# How does the $T^2$ law of a quantum critical paraelectric respond to pressure, ionic mass and anisotropy?

## Question

I am modelling the dielectric constant of SrTiO$_3$ between 4 and 50 K as that of a paraelectric near a quantum critical point, with inverse susceptibility $1/\chi=r+BT^2$. In which direction, and by how much, does the dielectric constant move if I make one of these changes?

1. Apply hydrostatic pressure.
2. Make the ions heavier.
3. Make the soft branch disperse more steeply.
4. Confine the polarisation to one axis.
5. Replace the soft branch by dispersionless (Einstein) modes.

Which of them move $r$, which move $B$, and which destroy the exponent 2? Can any of them produce a ferroelectric instability?

## Answer

In the model below, the inverse susceptibility is a bare stiffness plus a term proportional to the variance of the polarisation. Zero-point motion supplies the part of that variance contained in $r$, and thermal motion supplies $BT^2$. The sign of each effect follows from what the change does to these three pieces, so I first derive $r$ and $B$.

### The model

I use SI units. A uniform static macroscopic field induces a soft-mode polarisation $\mathbf P=\varepsilon_0\chi\mathbf E$, and the dielectric constant is $\varepsilon=\varepsilon_\infty+\chi$. Take the isotropic $\phi^4$ energy density $\mathcal H$ given by

$$\varepsilon_0\mathcal H=\frac{\dot{\mathbf P}^2+c^2\sum_{ij}(\partial_iP_j)^2}{2\Omega^2}+\frac{r_0}{2}\mathbf P^2+\frac u4(\mathbf P^2)^2 ,$$

and add to it the dipolar term $|\hat{\mathbf k}\cdot\mathbf P_{\mathbf k}|^2/2\varepsilon_\infty$ for each Fourier component. The frequency $\Omega$ fixes the inertia of the mode, $c$ is a velocity, $r_0$ is the dimensionless bare stiffness, and $u>0$. Wave vectors fill a sphere of radius $\Lambda=(6\pi^2)^{1/3}/a$, which holds one mode per branch for each cubic cell of side $a$.

I work in the Hartree approximation, which replaces the quartic term by its mean curvature. The curvature along $x$ is $u(3P_x^2+P_y^2+P_z^2)$, with average $\tfrac53u\langle\mathbf P^2\rangle$ in the paraelectric state. There are two transverse branches and one longitudinal branch,

$$\omega_t^2=\frac{\Omega^2}{\chi}+c^2k^2,\qquad \omega_l^2=\omega_t^2+\Omega_l^2,\qquad \Omega_l=\frac{\Omega}{\sqrt{\varepsilon_\infty}} .$$

At $1/\chi=0$ we have $\omega_t=ck$, so the dynamical exponent is $z=1$ in $d=3$ dimensions. Each branch is a set of oscillators with Bose occupation $n(\omega)$ and contributes a variance $\sigma$:

$$\frac1\chi=r_0+\frac53u\,(2\sigma_t+\sigma_l),\qquad \sigma=\varepsilon_0\Omega^2\int\frac{d^3k}{(2\pi)^3}\,\frac{\hbar}{\omega}\left(n+\frac12\right).\tag{1}$$

### From the variance to the $T^2$ law

Express the energies as temperatures: $T_\Omega=\hbar\Omega/k_B$, the soft-mode gap $T_g=T_\Omega/\sqrt\chi$, the cutoff $\Theta=\hbar c\Lambda/k_B$, and $\Theta_l=\hbar\Omega_l/k_B$. I assume $T,T_g\ll\Theta,\Theta_l$. Accordingly I extend thermal integrals to infinity and freeze $\sigma_l$ at its zero-point value for $T_g=0$.

With $x=\hbar ck/k_BT$ and $w=\sqrt{x^2+m^2}$, the thermal variance of one transverse branch is

$$\sigma_t^{\rm th}=\frac{\varepsilon_0\Omega^2(k_BT)^2}{12\hbar c^3}\,F\!\left(\frac{T_g}{T}\right),\qquad F(m)=\frac{6}{\pi^2}\int_0^\infty\frac{x^2\,dx}{w\,(e^w-1)} .$$

Since $\int_0^\infty x\,dx/(e^x-1)=\pi^2/6$, we have $F(0)=1$. The integrand falls as $m$ grows, and so does $F$.

The zero-point variance of a branch with gap $k_B\tau$ is $\varepsilon_0\Omega^2k_B^2W(\tau)/8\pi^2\hbar c^3$, where

$$W(\tau)=\Theta\sqrt{\Theta^2+\tau^2}-\tau^2\operatorname{arsinh}\frac\Theta\tau .$$

For $\tau\ll\Theta$ this becomes $\Theta^2-\tau^2[\ln(2\Theta/\tau)-\tfrac12]$. Inserting both parts into (1) gives the gap equation

$$\frac Z\chi=r+BT^2F\!\left(\frac{T_g}{T}\right),\qquad Z=1+\frac{3g}{2\pi^2}\left(\ln\frac{2\Theta}{T_g}-\frac12\right),\tag{2}$$

with the dimensionless coupling $g=BT_\Omega^2$ and

$$B=\frac{5u\varepsilon_0\Omega^2k_B^2}{18\hbar c^3},\qquad r=r_0+r_z,\qquad r_z=\frac{3B}{2\pi^2}\left[\Theta^2+\frac12W(\Theta_l)\right].\tag{3}$$

If $r\ge0$, $T_g\ll T$ and $g\ln(\Theta/T_g)\ll1$, both $F$ and $Z$ tend to 1, and we obtain your law:

$$\boxed{\frac1\chi=r+BT^2}\tag{4}$$

Two consequences of (2) hold without small $g$. At the quantum critical point $r=0$, the ratio $m=T_g/T$ obeys $m^2Z=gF(m)$. Temperature enters this equation through the logarithm in $Z$, so $1/\chi=m^2T^2/T_\Omega^2$ is proportional to $T^2$ up to logarithms. For $r<0$, letting $1/\chi\to0$ gives $Z/\chi\to0$ and $F\to1$, so the paraelectric susceptibility diverges at

$$T_c=\sqrt{|r|/B}.\tag{5}$$

### The reference crystal

I take three compiled values for SrTiO$_3$ and treat them as independent of temperature: $a=$ 3.905 Å (room temperature; Zhang 2017), $\varepsilon_\infty=$ 5.2 (Pishtshev 2010) and the bulk modulus $K=$ 172.1 GPa (room temperature; Guennou 2010).

The other parameters are assumed: $\hbar\Omega=$ 150 meV, $c=$ 5000 m/s, $u=$ 0.05 m⁴/C² and $r=$ 5.0 × 10⁻⁵. Every result below is therefore the model's, not the material's.

These inputs give $\Theta=$ 381 K, $\Theta_l=$ 763 K, $B=$ 9.24 × 10⁻⁸ K⁻² and $g=$ 0.28. The zero-point term $r_z=$ 0.00236 is 47 times $r$. Hence $r_0$ is negative, and zero-point motion is what keeps this crystal paraelectric.

Solving (2) numerically gives $\varepsilon=$ 2.31 × 10⁴ at 4 K, 1.13 × 10⁴ at 30 K and 5570 at 50 K. If the crystal is tuned to $r=0$, the ratio $1/(\chi BT^2)$ drifts from 0.565 to 0.611 across that range, which is the logarithmic correction to the $T^2$ law.

I compare all changes at 30 K. There the reference crystal has $T_g/T=$ 0.55, $F=$ 0.62 and $Z=$ 1.14, and (4) gives the lower value $\varepsilon=$ 7520. I therefore calculate the first three changes twice, once from (2) and once from the response rule that follows from (4),

$$\frac{\chi'}{\chi}=\frac{r+BT^2}{r'+B'T^2},\tag{6}$$

where primes mark the changed crystal.

### 1. Pressure

**Reasoning.** Assume that compression raises $r_0$ by $\gamma$ times the fractional volume decrease $p/K$, with an assumed $\gamma=$ 0.3, and leaves the other parameters fixed. The line of $1/\chi$ against $T^2$ then moves upward with unchanged slope, so $\varepsilon$ falls. By (6), the fractional drop is largest at low temperature, where $1/\chi$ is smallest.

**Calculation.** A pressure of 20 MPa gives $r'-r=\gamma p/K=$ 3.49 × 10⁻⁵. At 30 K, $\varepsilon$ changes by −21% according to (6) and by −24% according to (2). At the ends of the range, (2) gives −42% at 4 K and −13% at 50 K. A volume change of 0.012% has this much effect because the shift it causes is measured against the small number $r+BT^2$.

### 2. Heavier ions

**Reasoning.** Multiply the mass of the mode by $1+\eta=s^2$ and keep the static energy fixed. The kinetic coefficient $1/\Omega^2$ grows by $s^2$, while $c^2/\Omega^2$, $r_0$ and $u$ stay the same. Thus $\Omega$, $c$, $\Theta$ and $\Theta_l$ are all divided by $s$, and (3) gives

$$B'=sB,\qquad r'=r-r_z\left(1-\frac1s\right).$$

Two effects compete. Slower modes are more easily excited, which raises $1/\chi$, but they have less zero-point motion, which lowers it. To first order in $\eta$, (4) changes by $\tfrac12\eta\,(BT^2-r_z)$. Even at 50 K the ratio $BT^2/r_z$ is 0.098, so the zero-point effect wins throughout the range and $\varepsilon$ rises.

**Calculation.** A mass increase of 2% lowers $r$ to 2.68 × 10⁻⁵. At 30 K, $\varepsilon$ rises by 20% according to (6) and by 25% according to (2).

The crystal reaches the quantum critical point, $r'=0$, at

$$\eta_c=\left(\frac{r_z}{r_z-r}\right)^2-1 ,$$

which is 4.4%. Just beyond it $r'$ is linear in $\eta-\eta_c$, so (5) gives $T_c\propto(\eta-\eta_c)^{1/2}$. A mass increase of 10% makes $r'=$ −5.97 × 10⁻⁵ and produces a ferroelectric instability at $T_c=$ 24.8 K.

### 3. Steeper dispersion

**Reasoning.** Raise $c$ at fixed $\Omega$ and $u$, and retune $r_0$ so that $r$ is unchanged. A mode of given frequency carries the same variance as before, but the number of modes per volume below that frequency, $\omega^3/6\pi^2c^3$ for a gapless branch, is smaller. The slope $B\propto c^{-3}$ falls, and (6) predicts a rise in $\varepsilon$ that grows with temperature.

**Calculation.** Raising $c$ by 20% multiplies $B$ by 0.579. At 30 K, $\varepsilon$ rises by 36% according to (6) and by the smaller amount of 19% according to (2). Two features of (2) reduce the effect. The factor $F$ lowers the thermal share of the right-hand side from 0.62 to 0.51. In addition, the smaller $g$ lowers $Z$ from 1.14 to 1.09, which by itself raises $1/\chi$.

Without the retuning of $r_0$, the same change would reduce $r_z$ by 3.48 × 10⁻⁴. That exceeds $r$, so the paraelectric state would be unstable at $T=0$.

### 4. A single polar axis

**Reasoning.** Keep the component $P_x$, remove the other two, and again retune $r_0$ to hold $r$ fixed. If $\theta$ is the angle between $\mathbf k$ and the polar axis, the dipolar term gives

$$\omega^2=\frac{\Omega^2}{\chi}+c^2k^2+\Omega_l^2\cos^2\theta .$$

The isotropic crystal had two soft branches for every direction of $\mathbf k$. Now a mode of low frequency $\omega$ requires $|\cos\theta|<\omega/\Omega_l$. This costs one more power of $\omega$ in the mode count and hence one more power of $T$. The thermal term shrinks by a factor of order $T/\Theta_l$, and $\varepsilon$ rises.

**Calculation.** Put $\mu=\cos\theta$ and set the gap to zero in the fluctuations, as in (4). For $\omega$ below both $\Omega_l$ and $c\Lambda$, the number of modes per volume below $\omega$ is

$$N(\omega)=\frac{1}{6\pi^2c^3}\int_0^{\omega/\Omega_l}(\omega^2-\Omega_l^2\mu^2)^{3/2}\,d\mu=\frac{\omega^4}{32\pi c^3\Omega_l}.$$

The power $\omega^4$ is that of a linear branch in four dimensions, so the effective spatial dimension has risen from 3 to 4. The curvature of the quartic term is now $3uP_x^2$. With $\int_0^\infty x^2dx/(e^x-1)=2\zeta(3)$,

$$\frac1\chi=r+3u\varepsilon_0\Omega^2\int\frac{\hbar n}{\omega}\,dN=r+B_3T^3,\qquad B_3=\frac{27\zeta(3)}{10\pi}\,\frac{B}{\Theta_l}.\tag{7}$$

At 30 K the thermal term is 4.1% of $BT^2$, and $\varepsilon$ lies 149% above the value from (4). For negative $r$, the square root in (5) is replaced by $T_c=(|r|/B_3)^{1/3}$.

### 5. Einstein modes

**Reasoning.** Return to the isotropic crystal and give both transverse branches a fixed frequency $\omega_E=k_BT_1/\hbar$, independent of $\chi$. The uniform mode that responds to the field keeps the stiffness $1/\chi$ and has no weight in the integral in (1). The mean of $1/k$ over the sphere is $3/2\Lambda$, so the choice $T_1=2\Theta/3$ preserves the zero-point variance and with it $r$.

Every thermal excitation now costs $k_BT_1$. For $T\ll T_1$ the power law gives way to an exponential, so $\varepsilon$ stays closer to its zero-temperature value and exceeds the prediction of (4).

**Calculation.** Each transverse branch has $\sigma_t=(\varepsilon_0\Omega^2\hbar/2\omega_Ea^3)\coth(T_1/2T)$. Equation (1) then takes the Barrett form

$$\frac1\chi=\frac1C\left[\frac{T_1}{2}\coth\frac{T_1}{2T}-T_0\right],\qquad C=\frac{2\pi^2}{9B\Theta},\qquad T_0=\frac{T_1}{2}-Cr .\tag{8}$$

Here $T_1=$ 254 K, $T_0=$ 124 K and $C=$ 6.23 × 10⁴ K. The thermal part of (8) is $(T_1/C)/(e^{T_1/T}-1)$. It amounts to 1.0% of $BT^2$ at 30 K and to 11% at 50 K. At 30 K, $\varepsilon$ lies 162% above the value from (4).

### The five responses at 30 K

The closed forms (4), (7) and (8) are compared with the reference crystal calculated from (4). The last column compares solutions of (2) with each other.

The closed forms (4), (7) and (8) show whether a change acts on $r$, on $B$ or on the exponent, and the figure plots them as $1/\chi$ against $T^2$ from 4 to 50 K. A pressure of 20 MPa shifts the reference line upward, a mass increase of 2% shifts it downward with almost the same slope, and raising $c$ by 20% at fixed $r$ lowers only the slope. With one polar axis or Einstein modes, also at fixed $r$, the line becomes a curve that stays much closer to $r=$ 5.0 × 10⁻⁵ over the whole range.

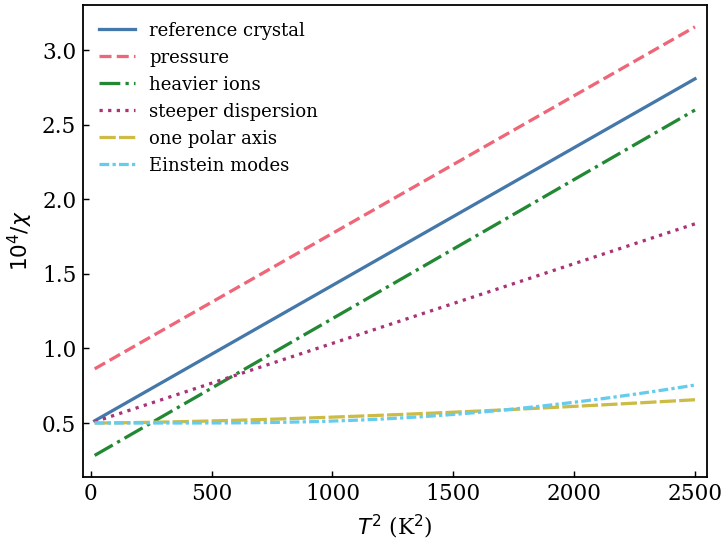

| Change | Effect on $1/\chi$ | Change of $\varepsilon$, closed form | Change of $\varepsilon$, gap equation |
|---|---|---|---|
| Pressure of 20 MPa | $r$ rises, $B$ fixed | −21% | −24% |
| Mass up by 2% | $r$ falls, $B$ rises | +20.2% | +24.8% |
| $c$ up by 20%, $r$ fixed | $B$ falls | +35.7% | +19.4% |
| One polar axis, $r$ fixed | $T^2$ becomes $T^3$ | +149% | (2) does not apply |
| Einstein modes, $r$ fixed | $T^2$ becomes activated | +162% | (2) does not apply |